# Attenuation of an on-chip line: the low-loss limit and the RC-to-LC crossover

## Set-up and claim

I treat a straight, uniform line: a metal wire in oxide with a lossless return conductor. Per unit length it has series resistance $R$, series inductance $L$, shunt conductance $G$ and shunt capacitance $C$. $R$, $L$ and $C$ are positive, and $G\ge 0$. With current $I$ counted positive toward $+x$, Kirchhoff's laws on a short element give

$$
\frac{\partial V}{\partial x}=-L\frac{\partial I}{\partial t}-RI,\qquad
\frac{\partial I}{\partial x}=-C\frac{\partial V}{\partial t}-GV .
$$

My sign convention is $e^{j\omega t}$ with $\omega>0$. A wave travelling toward $+x$ goes as $e^{j\omega t-\gamma x}$ with $\gamma=\alpha+j\beta$. Here $\alpha$ is the amplitude attenuation in nepers per length, so power falls as $e^{-2\alpha x}$. The line continues without reflection. I also use

$$
Z_0=\sqrt{L/C},\qquad v=\frac{1}{\sqrt{LC}},\qquad r=\frac{R}{\omega L},\qquad g=\frac{G}{\omega C}.
$$

I want to show two leading-order results:

- **Low loss**, $r\ll1$ and $g\ll1$: $\displaystyle \alpha=\frac{R}{2Z_0}+\frac{GZ_0}{2}$.
- **Diffusive**, $G=0$ and $\omega\ll R/L$: $\displaystyle \alpha=\beta=\sqrt{\frac{\omega RC}{2}}$.

The frequency scale between them is $\omega_c=R/L$, where series resistance and series reactance are equal.

## Route 1: exact propagation constant in the frequency domain

For a steady sinusoid the two laws become $V'=-(R+j\omega L)I$ and $I'=-(G+j\omega C)V$. I differentiate the first and insert the second:

$$
V''=\gamma^2V,\qquad \gamma^2=(R+j\omega L)(G+j\omega C).
$$

The real part of $\gamma^2$ and its modulus give two real equations:

$$
\alpha^2-\beta^2=RG-\omega^2LC,\qquad
\alpha^2+\beta^2=\sqrt{(R^2+\omega^2L^2)(G^2+\omega^2C^2)} .
$$

Half their sum is $\alpha^2$. With $k=\omega\sqrt{LC}$,

$$
\alpha^2=\frac{k^2}{2}\left[\sqrt{(1+r^2)(1+g^2)}-1+rg\right].
$$

The imaginary part, $2\alpha\beta=\omega(RC+LG)>0$, says that $\alpha$ and $\beta$ have the same sign. For the wave that decays toward $+x$, both are positive.

**Low loss.** I expand the square root through fourth order in $r$ and $g$:

$$
\sqrt{(1+r^2)(1+g^2)}=1+\frac{r^2+g^2}{2}-\frac{(r^2-g^2)^2}{8}+\dots
$$

The second-order terms combine with $rg$ into $(r+g)^2/2$. Since $(r^2-g^2)^2=(r+g)^2(r-g)^2$,

$$
\alpha^2=\frac{k^2(r+g)^2}{4}\left[1-\frac{(r-g)^2}{4}+\dots\right],
\qquad
\alpha=\frac{k(r+g)}{2}\left[1-\frac{(r-g)^2}{8}+\dots\right].
$$

Now $kr=R\sqrt{C/L}=R/Z_0$ and $kg=G\sqrt{L/C}=GZ_0$. The leading term is therefore

$$
\alpha=\frac{R}{2Z_0}+\frac{GZ_0}{2},
$$

and its relative correction is of second order in the small ratios.

**Crossover.** I set $G=0$. Then $\alpha^2=k^2(\sqrt{1+r^2}-1)/2$. Multiplying and dividing by $\sqrt{1+r^2}+1$ gives

$$
\alpha=\frac{R}{2Z_0}\sqrt{\frac{2}{1+\sqrt{1+r^2}}} .
$$

For the low-frequency side I use $u=\omega L/R=1/r$. The same expression, and its partner for $\beta$, read

$$
\alpha=\sqrt{\frac{\omega RC}{2}}\,\sqrt{\sqrt{1+u^2}-u},\qquad
\beta=\sqrt{\frac{\omega RC}{2}}\,\sqrt{\sqrt{1+u^2}+u}.
$$

As $u\to0$ both second factors tend to 1, which is the diffusive result. To first order in $u$ they are $1-u/2$ and $1+u/2$, so $\alpha$ and $\beta$ separate linearly in $\omega L/R$.

The two limiting forms of $\alpha$ meet where $\omega RC/2=R^2C/(4L)$, that is at $\omega=R/(2L)=\omega_c/2$. There $r=2$, and the full $\alpha$ is 0.786 times their common value. At $\omega=\omega_c$ it is 0.910 times $R/(2Z_0)$. Because the extra factors in both forms are below 1 for positive $R$, $L$ and $\omega$, the full $\alpha$ lies below both limiting forms.

## Route 2: travelling waves and diffusion in the time domain

Here I return to the two laws in time and leave $\gamma^2$ aside.

**Low loss: follow the wave.** I form the combinations

$$
w_\pm=V\pm Z_0I,\qquad s=\frac12\left(\frac RL+\frac GC\right),\qquad d=\frac12\left(\frac RL-\frac GC\right).
$$

Solving the laws for the time derivatives, and using $1/C=vZ_0$ and $Z_0/L=v$, I get

$$
\left(\partial_t+v\,\partial_x\right)w_+=-s\,w_++d\,w_-,\qquad
\left(\partial_t-v\,\partial_x\right)w_-=-s\,w_-+d\,w_+ .
$$

Without loss, $w_+$ moves forward and $w_-$ backward, each unchanged. With weak loss I start from a forward wave and set $w_-=0$ at leading order. An observer moving at speed $v$ then sees $dw_+/dt=-s\,w_+$. Reaching $x$ takes a time $x/v$, so the amplitude falls by $e^{-sx/v}$ and

$$
\alpha=\frac sv=\frac{\sqrt{LC}}{2}\left(\frac RL+\frac GC\right)=\frac{R}{2Z_0}+\frac{GZ_0}{2}.
$$

I still have to show that the neglected $w_-$ leaves this intact. The leading forward wave is proportional to $e^{j\omega(t-x/v)-sx/v}$, and it drives a component $w_-=\eta\,w_+$. Substituting this into the second equation gives

$$
(2j\omega+s)\,\eta=-s\eta+d\quad\Rightarrow\quad \eta=\frac{d}{2(s+j\omega)} .
$$

Its action back on $w_+$ changes the rate from $-s$ to $-s+d^2/[2(s+j\omega)]$. The real part gives

$$
\alpha=\frac sv\left[1-\frac{d^2}{2(s^2+\omega^2)}\right].
$$

Since $d/\omega=(r-g)/2$ and $s/\omega=(r+g)/2$, the correction is $(r-g)^2/8$ at lowest order. The leading attenuation stands.

**Low frequency: spread the charge.** I set $G=0$. For a sinusoidal current, the amplitude of $L\,\partial_tI$ is $\omega L/R$ times that of $RI$. For $\omega L/R\ll1$ I drop the inductive term, which leaves $\partial_xV=-RI$ and $\partial_xI=-C\,\partial_tV$. Eliminating $I$ gives a diffusion equation:

$$
RC\,\frac{\partial V}{\partial t}=\frac{\partial^2V}{\partial x^2}.
$$

I need the response to a voltage $V_0(t)$ imposed at $x=0$. Consider the kernel

$$
h(x,t)=\frac{x\sqrt{RC}}{2\sqrt\pi\,t^{3/2}}\,e^{-RCx^2/(4t)},\qquad t>0 .
$$

Direct differentiation gives

$$
\partial_x^2h=RC\,h\left(-\frac{3}{2t}+\frac{RCx^2}{4t^2}\right)=RC\,\partial_th ,
$$

so $h$ solves the equation for $x>0$. By superposition, $V(x,t)=\int_0^\infty h(x,t')\,V_0(t-t')\,dt'$ does too. With $\tau=RCx^2$ and $t'=\tau/(4p^2)$ it becomes

$$
V(x,t)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-p^2}\,V_0\!\left(t-\frac{\tau}{4p^2}\right)dp .
$$

As $x\to0$ this tends to $V_0(t)$ for bounded continuous $V_0$, because $\frac{2}{\sqrt\pi}\int_0^\infty e^{-p^2}dp=1$. The boundary condition is met.

Now I insert $V_0=A\,e^{j\omega t}$. The ratio of $V(x,t)$ to $V_0(t)$ is $\frac{2}{\sqrt\pi}J(b)$, where

$$
J(b)=\int_0^\infty e^{-p^2-b^2/p^2}\,dp,\qquad b^2=\frac{j\omega\tau}{4}.
$$

For real $b>0$ I differentiate under the integral and substitute $p=b/q$:

$$
J'(b)=-2b\int_0^\infty\frac{e^{-p^2-b^2/p^2}}{p^2}\,dp=-2J(b),\qquad J(0)=\frac{\sqrt\pi}{2}.
$$

Hence $J(b)=\frac{\sqrt\pi}{2}e^{-2b}$. Both sides are analytic in the sector $|\arg b|<\pi/4$. They are continuous up to its edge, since the integrand stays bounded by $e^{-p^2}$. The case I need, $\arg b=\pi/4$, lies on that edge, so

$$
\frac{V(x,t)}{V_0(t)}=e^{-\sqrt{j\omega\tau}}=\exp\!\left[-(1+j)\,x\sqrt{\frac{\omega RC}{2}}\right].
$$

Reading off the exponent gives $\alpha=\beta=\sqrt{\omega RC/2}$.

## Numbers for a model wire

I take a model metal wire of width 1 µm in oxide. Its thickness of 1 µm and resistivity of 0.02 Ω µm are assumed, as are $L=$ 0.4 nH/mm and $C=$ 0.15 pF/mm. I hold $R$, $L$ and $C$ constant over the band and let the current fill the cross-section uniformly. Then $R=$ 20 Ω/mm and $Z_0=$ 51.6 Ω.

The crossover frequency $\omega_c/(2\pi)$ is 7.96 GHz, and the limiting forms meet at 3.98 GHz. With $G=0$, in nepers per millimetre:

| Frequency (GHz) | $R/(\omega L)$ | Full $\alpha$ | $R/(2Z_0)$ | $\sqrt{\omega RC/2}$ |
|---|---|---|---|---|
| 1 | 7.96 | 0.0912 | 0.194 | 0.0971 |
| 5 | 1.59 | 0.161 | 0.194 | 0.217 |
| 15 | 0.531 | 0.188 | 0.194 | 0.376 |
| 50 | 0.159 | 0.193 | 0.194 | 0.686 |

At 1 GHz the full value is nearer the diffusive form; at 50 GHz it is nearer the low-loss form.

Against its two limiting forms, the full $\alpha$ lies below both, approaching the diffusive form toward low frequency and the low-loss form toward high frequency. The curves are plotted against frequency for the model wire with $G=0$, holding $R=$ 20 Ω/mm, $L=$ 0.4 nH/mm and $C=$ 0.15 pF/mm fixed. Around the meeting point of the limiting forms at 3.98 GHz, the full curve bends smoothly from one to the other.

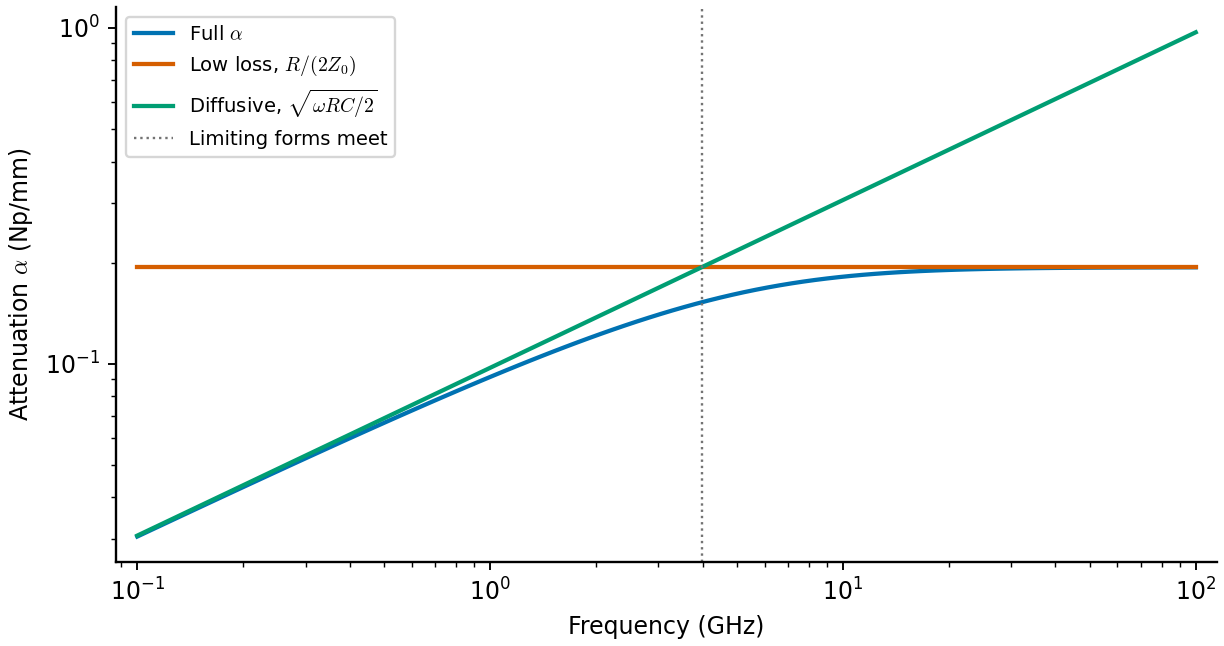

For the dielectric term I assume a loss tangent of 0.002 and set $G=\omega C\tan\delta$. At 50 GHz this gives $GZ_0/2=$ 0.00243 Np/mm, smaller than the conductor term. The low-loss sum is 0.196 Np/mm. One neper is 8.69 dB, so this is 1.70 dB/mm. These figures belong to the model wire.

## What each route assumes

**Both routes** assume a linear, uniform line described by one voltage and one current, with four distributed constants and no reflected wave from a far end. They share the two circuit laws and part company after them.

**Route 1** assumes a steady sinusoid. The constants enter at one frequency, so its formulas for $\alpha$ and $\beta$ also hold when $R$, $L$, $G$ and $C$ vary with frequency, provided their values at that frequency are inserted. No ratio has to be small until I expand. The crossover curve additionally needs $G=0$.

**Route 2** assumes constants that do not vary in time or with frequency. For a sinusoid with a loss tangent, I fix $G$ at its value for the chosen frequency. The wave part takes $r$ and $g$ small from the start. The diffusion part takes $G=0$ and $\omega L/R\ll1$ from the start, and a drive that is bounded and continuous. It yields the two limits separately; the curve joining them comes from Route 1.

**The model wire** adds a uniform current density. At 50 GHz the plane-surface skin depth $\sqrt{2\rho/(\omega\mu_0)}$, with $\rho$ the assumed resistivity, is 0.318 µm. This is smaller than the wire's width, so the constant $R$ at that frequency is a stipulation of the model and does not follow from the field equations.